# What does the width of an annealing front measure?

Defects in an amorphous film sit behind energy barriers of different heights $E$. Warmth removes them, lowest barriers first. The maps below come from a model in which each defect escapes independently and for good, at the rate $\nu e^{-E/(kT)}$, where $k$ is the Boltzmann constant, $T$ the temperature and $\nu = 10^{13}\ \mathrm{s^{-1}}$ for all defects. One film is heated steadily, the other is stored at 300 K.

The border between "gone" and "still there" is a band. Take its width to be the vertical distance between the two dashed blue lines, where 10 % and 90 % of the defects survive. Follow this distance from left to right in (a), then in (b).

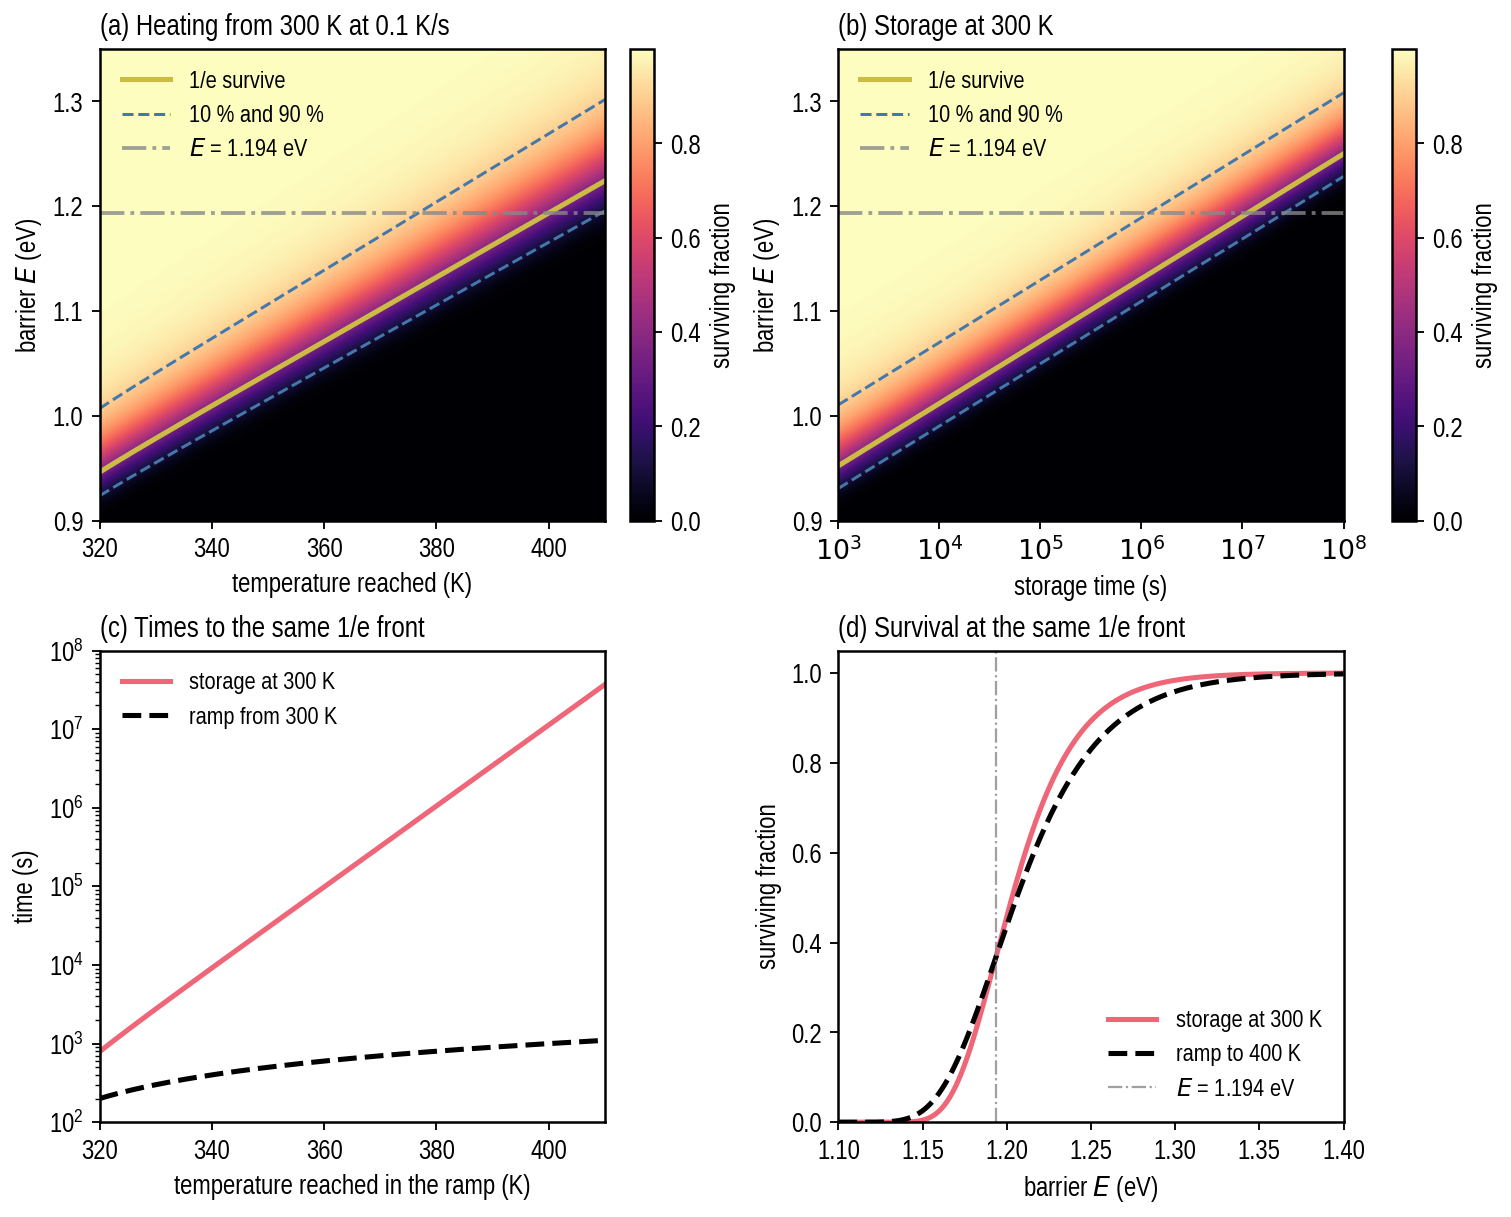

## Question

Which quantity mainly sets the width of the band?

**A.** The duration of the treatment

**B.** The height of the barrier that the front has reached

**C.** The temperature at which the defects at the front escape

**D.** The range of temperatures that the film has passed through

## Answer: C

Start with storage, where the temperature is constant. After a time $t$ the surviving fraction is $e^{-\theta}$, with $\theta = \nu t\,e^{-E/(kT)}$. Survival of 10 % needs $\theta = \ln 10 = 2.303$, and survival of 90 % needs $\theta = \ln(10/9) = 0.1054$. The two barriers therefore differ by

$$\Delta E = kT \ln\frac{2.303}{0.1054} \approx 3.08\,kT .$$

Time and attempt frequency have cancelled, and only the temperature remains. In (b) the dashed lines are about 0.08 eV apart, which gives

$$T \approx \frac{0.08\ \mathrm{eV}}{3.08 \times 8.617\times10^{-5}\ \mathrm{eV/K}} \approx 300\ \mathrm{K}.$$

Counting survivors barrier by barrier has done the work of a thermometer.

The ramp can be read in nearly the same way, because the escape rate climbs so steeply that the last stretch of heating dominates. For a barrier at the front, the rate falls by a factor of about $e$ over $kT^2/E$ below the final temperature, which is only about 12 K for a ramp to 400 K. Measure the gap directly above the 400 K mark in (a) and divide by $3.08\,k$. Within your reading error, you should recover the temperature printed at that mark.

This thermometer relies on all defects sharing one $\nu$. A spread in $\nu$ would widen the band and make the film seem to have been annealed hotter than it was.

## Why the others fail

**A. Duration.** In (b) the storage time grows by five decades, and the dashed lines stay parallel. A longer time moves the band upwards without changing its width. The ramps in (a) do last longer towards the right, but they also end hotter.

**B. Barrier height.** In (a) the front rises and the band widens, so the two seem linked. In (b) the front rises just as clearly and the width stays the same. Panel (d) gives a second test: both curves pass through the same point at 1.194 eV, yet one is steeper. The same front barrier can thus go with two widths.

**D. Range of temperatures.** This option gets the direction right in both maps: the range grows along (a) and is zero throughout (b). The sizes decide against it. Between the left and right edges of (a), the range covered since 300 K grows from 20 K to 110 K, a factor of 5.5. Compare the gaps at the two edges: their ratio is close to $410/320 \approx 1.3$, the ratio of the final temperatures.

Passing through cooler temperatures even makes the band slightly *narrower*. Holding the film at 400 K throughout would give $3.08\,kT \approx 106$ meV, while the ramp to 400 K gives about 103 meV. The higher a barrier, the smaller the share of the ramp that is hot enough to help it escape, so survival rises a little faster with $E$ than in a hold.